# Crosstalk suppression by sinusoidal bending

Two identical parallel waveguides exchange power because their guided fields overlap. If both follow the same sinusoidal path, the phase of the coupling oscillates, and at the right amplitude its average vanishes. The problems below derive the condition and apply it to a model pair of silicon nitride guides.

**Conventions and premises.** Fields vary as $e^{-i\omega t}$, so a forward wave varies as $e^{+i\beta z}$. The vacuum wavelength is $\lambda$, $k=2\pi/\lambda$, and $\beta=kn$, where $n$ is the effective index of one isolated straight guide. The guide centres lie at

$$x=x_0(z)\mp \frac d2,\qquad x_0(z)=A\cos qz,\qquad q=\frac{2\pi}{\Lambda},$$

with the minus sign for guide 1 and the plus sign for guide 2. The field is treated as scalar and paraxial, the slope $x_0'$ is small, and loss is left out. A prime denotes $d/dz$.

## Problem 1: What does a moving guide look like in its own frame?

The index distribution is $N(x-x_0(z),y)$. Find the wave equation in the coordinate $\xi=x-x_0(z)$, in which the guides are straight.

**Solution.** Put $E=\psi\,e^{i\beta z}$ into the Helmholtz equation $\nabla^2E+k^2N^2E=0$ and drop $\partial_z^2\psi$, which is the paraxial premise:

$$i\,\partial_z\psi=-\frac{1}{2\beta}\left(\partial_x^2+\partial_y^2+k^2N^2-\beta^2\right)\psi .$$

Now write

$$\psi=\varphi(\xi,y,z)\,e^{i\beta x_0'\xi+i\theta(z)},\qquad \theta'=\frac{\beta x_0'^2}{2}.$$

The derivative at fixed $x$ gives

$$i\,\partial_z\psi=\left[i\,\partial_z\varphi-ix_0'\,\partial_\xi\varphi-\beta x_0''\xi\varphi+\beta x_0'^2\varphi-\theta'\varphi\right]e^{i\beta x_0'\xi+i\theta},$$

and the transverse derivative gives

$$-\frac{1}{2\beta}\partial_x^2\psi=\left[-\frac{1}{2\beta}\partial_\xi^2\varphi-ix_0'\,\partial_\xi\varphi+\frac{\beta x_0'^2}{2}\varphi\right]e^{i\beta x_0'\xi+i\theta}.$$

The terms in $\partial_\xi\varphi$ cancel, and the choice of $\theta'$ removes the terms in $x_0'^2$. What remains is

$$i\,\partial_z\varphi=H_0\varphi+\beta x_0''\,\xi\,\varphi,$$

$$H_0=-\frac{1}{2\beta}\left(\partial_\xi^2+\partial_y^2+k^2N^2(\xi,y)-\beta^2\right).$$

Bending therefore acts as a transverse tilt proportional to the local curvature $x_0''$.

## Problem 2: How does the tilt enter the coupled-mode equations?

Let $u(\xi,y)$ be the real, normalised fundamental mode of an isolated guide centred at $\xi=0$, even in $\xi$. Assume that the field stays in the two isolated modes and that their mutual overlap integral can be set to zero. Derive the equations for the two amplitudes.

**Solution.** Take

$$\varphi=a_1(z)\,u(\xi+d/2,y)+a_2(z)\,u(\xi-d/2,y)$$

and project onto each mode.

- The diagonal elements of $H_0$ are equal by mirror symmetry. They give a common phase, which is removed.
- The off-diagonal element of $H_0$ is written $-\kappa$, with $\kappa$ real and positive.
- The diagonal elements of $\xi$ are $-d/2$ and $+d/2$.
- The off-diagonal element of $\xi$ vanishes, because the product of the two modes is even in $\xi$.

With $x_0''=-Aq^2\cos qz$ and $\delta=\beta dAq^2$, the result is

$$i a_1'=\frac{\delta}{2}\cos(qz)\,a_1-\kappa a_2,\qquad
i a_2'=-\frac{\delta}{2}\cos(qz)\,a_2-\kappa a_1 .$$

The two guides are detuned from each other by $\delta\cos qz$. For $A=0$ and light launched into guide 1, the power in guide 2 is $\sin^2\kappa z$.

## Problem 3: What is the averaged coupling?

Remove the detuning from the equations, then average the coupling over one period for $\kappa\Lambda\ll1$.

**Solution.** Substitute

$$a_1=b_1e^{-i(\eta/2)\sin qz},\qquad a_2=b_2e^{+i(\eta/2)\sin qz},\qquad \eta=\frac{\delta}{q}=\beta dAq .$$

The detuning terms cancel and leave

$$b_1'=i\kappa\,e^{i\eta\sin qz}\,b_2,\qquad b_2'=i\kappa\,e^{-i\eta\sin qz}\,b_1 .$$

The powers are unchanged, since $|a_j|=|b_j|$. With unit total power, $|b_j'|\le\kappa$, so each amplitude changes by at most $\kappa\Lambda$ in one period. To first order in $\kappa\Lambda$ the amplitude on the right can therefore be taken out of the integral over a period:

$$b_1(z+\Lambda)-b_1(z)= i\kappa\, b_2(z)\int_z^{z+\Lambda}e^{i\eta\sin qs}\,ds .$$

The sine part of the exponential integrates to zero, and the cosine part gives the Bessel function:

$$\frac1\Lambda\int_0^\Lambda e^{i\eta\sin qs}\,ds=J_0(\eta).$$

The second equation has the same average. Hence the bent pair behaves, on average, like a straight pair with

$$\boxed{\;\kappa_{\rm eff}=\kappa\,J_0(\eta),\qquad \eta=\frac{4\pi^2nAd}{\lambda\Lambda}\;}$$

For light launched into guide 1, the averaged equations give $P_2(z)=\sin^2(\kappa_{\rm eff}z)$ as the fraction of power in guide 2. The coupling first vanishes at $\eta_0=$ 2.405, the first positive zero of $J_0$.

## Problem 4: How much power can still cross at the null?

Averaging is a first-order step. Set $\eta=\eta_0$ and bound the power in guide 2 after a whole number of periods, $L=M\Lambda$, using the equations for $b_1$ and $b_2$ before averaging.

**Solution.** Define

$$G(z)=\kappa\int_0^z e^{-i\eta_0\sin qs}\,ds .$$

Because $J_0(\eta_0)=0$, $G$ vanishes at every whole period. Its derivative has magnitude $\kappa$, so $|G|$ is at most $\kappa$ times the distance to the nearest whole period. Therefore

$$|G|\le\frac{\kappa\Lambda}{2},\qquad \int_0^L|G|\,dz\le M\kappa\,\frac{\Lambda^2}{4}=\frac{\kappa L\Lambda}{4}.$$

With $b_1(0)=1$ and $b_2(0)=0$, integration by parts gives

$$b_2(z)=iG(z)b_1(z)+\kappa\int_0^zG(s)\,e^{i\eta_0\sin qs}\,b_2(s)\,ds .$$

Let $S$ be the largest value of $|b_2|$ on the path, and let $p=\kappa^2L\Lambda/4$. Since $|b_1|\le1$,

$$S\le\frac{\kappa\Lambda}{2}+pS\quad\Rightarrow\quad S\le\frac{\kappa\Lambda}{2(1-p)}\qquad(p<1).$$

At $z=L$ the first term of $b_2$ vanishes, because $G(L)=0$. The integral is at most $pS$, so

$$P_2(L)\le\left[\frac{p\,\kappa\Lambda}{2(1-p)}\right]^2 .$$

For a fixed $\kappa L$, $p$ is proportional to $\kappa\Lambda$. Shortening the period thus lowers the bound.

## Problem 5: Design the bend for silicon nitride guides

A model pair of silicon nitride guides works at $\lambda=$ 1550 nm. The assumed effective index is $n=$ 1.6, and the assumed straight-guide coupling is $\kappa=$ 1 mm⁻¹ at a centre spacing $d=$ 3 µm. The bending period is $\Lambda=$ 200 µm, and the pair runs for $M=$ 8 periods. Find the amplitude for the null, the largest slope, the smallest bend radius and the bound on crosstalk.

**Solution.** The length is $L=$ 1.60 mm. Without bending, the fraction of power transferred would be

$$\sin^2\kappa L=0.999.$$

Solving $\eta=\eta_0$ for the amplitude gives

$$A_0=\frac{\eta_0\lambda\Lambda}{4\pi^2nd}=3.93\ \text{µm}.$$

This is the distance from the mean line to a crest, so the full lateral excursion is $2A_0=$ 7.87 µm.

The largest slope is

$$A_0q=\frac{\eta_0}{\beta d}=0.124,$$

which does not depend on $\Lambda$. For small slope the curvature is $|x_0''|$, so the smallest bend radius is

$$R_{\min}=\frac{1}{A_0q^2}=\frac{\beta d\,\Lambda}{2\pi\eta_0}=258\ \text{µm}.$$

The averaging parameter is $\kappa\Lambda=$ 0.200, and $p=$ 0.0800. The bound from Problem 4 becomes

$$P_2(L)\le 7.6 × 10⁻⁵,$$

or −41 dB relative to the launched power.

The period sets a trade-off. A longer $\Lambda$ raises $R_{\min}$ in proportion, which makes the bends gentler. At fixed $L$ it also raises $\kappa\Lambda$ and $p$, and with them the bound on residual crosstalk.

## Problem 6: How accurately must the amplitude be made?

Let the amplitude be $A=A_0(1+\varepsilon)$, with all else unchanged. Find the crosstalk for $\varepsilon=$ 2 %, and the amplitude tolerance for a crosstalk target of −30 dB. Use the averaged equations.

**Solution.** Since $\eta$ is proportional to $A$, the error gives $\eta=\eta_0(1+\varepsilon)$. The derivative $J_0'=-J_1$ then yields, to first order in $\varepsilon$,

$$\kappa_{\rm eff}\simeq-\kappa\,\eta_0J_1(\eta_0)\,\varepsilon .$$

The sign has no effect on the power. For small $|\kappa_{\rm eff}|L$,

$$P_2(L)\simeq\left[\kappa L\,\eta_0J_1(\eta_0)\,\varepsilon\right]^2 .$$

Evaluating $\sin^2(\kappa_{\rm eff}L)$ with the full Bessel function at the stated error gives

$$P_2(L)=0.00156,$$

or −28.1 dB. Inverting the first-order formula for a target $P_t$ gives

$$|\varepsilon|_{\max}=\frac{\sqrt{P_t}}{\kappa L\,\eta_0J_1(\eta_0)}=1.6\ \%.$$

In length this is an amplitude tolerance of ±62 nm. The tolerance is inversely proportional to $\kappa L$: doubling the length of the parallel run halves the permitted relative error.

Both curves reach zero at the same amplitude $A_0$, but around it the crosstalk rises more steeply for the longer run. They show $P_2(L)$ from the averaged equations against $A$ for $M=$ 8 and $M=$ 16 periods, with $\lambda$, $n$, $\kappa$, $d$ and $\Lambda$ held at the values of Problem 5.

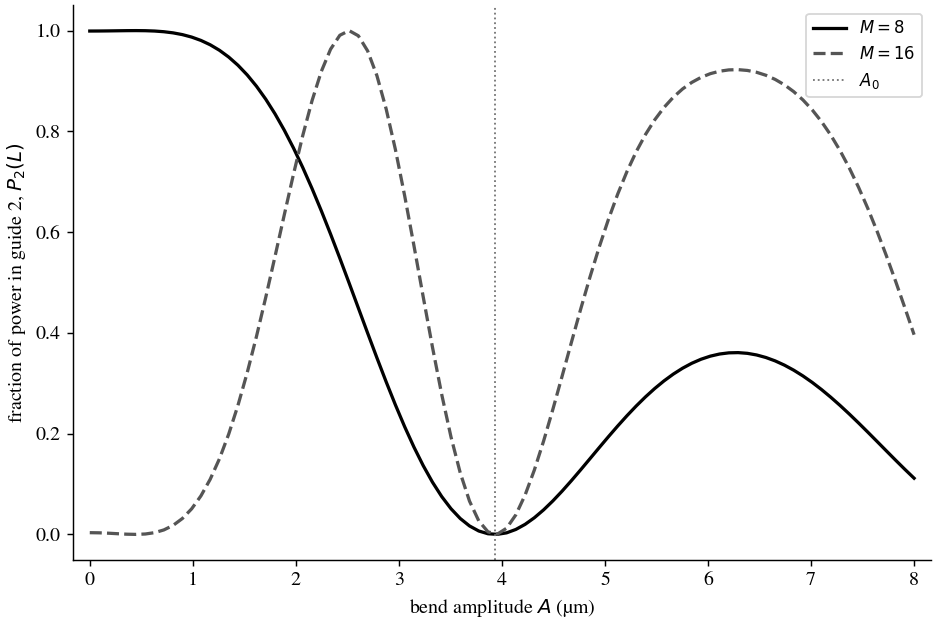

These values belong to the model pair with its assumed $n$ and $\kappa$. To design another pair, insert its effective index and spacing into $A_0$, then use its straight-guide coupling to check the bound and the tolerance.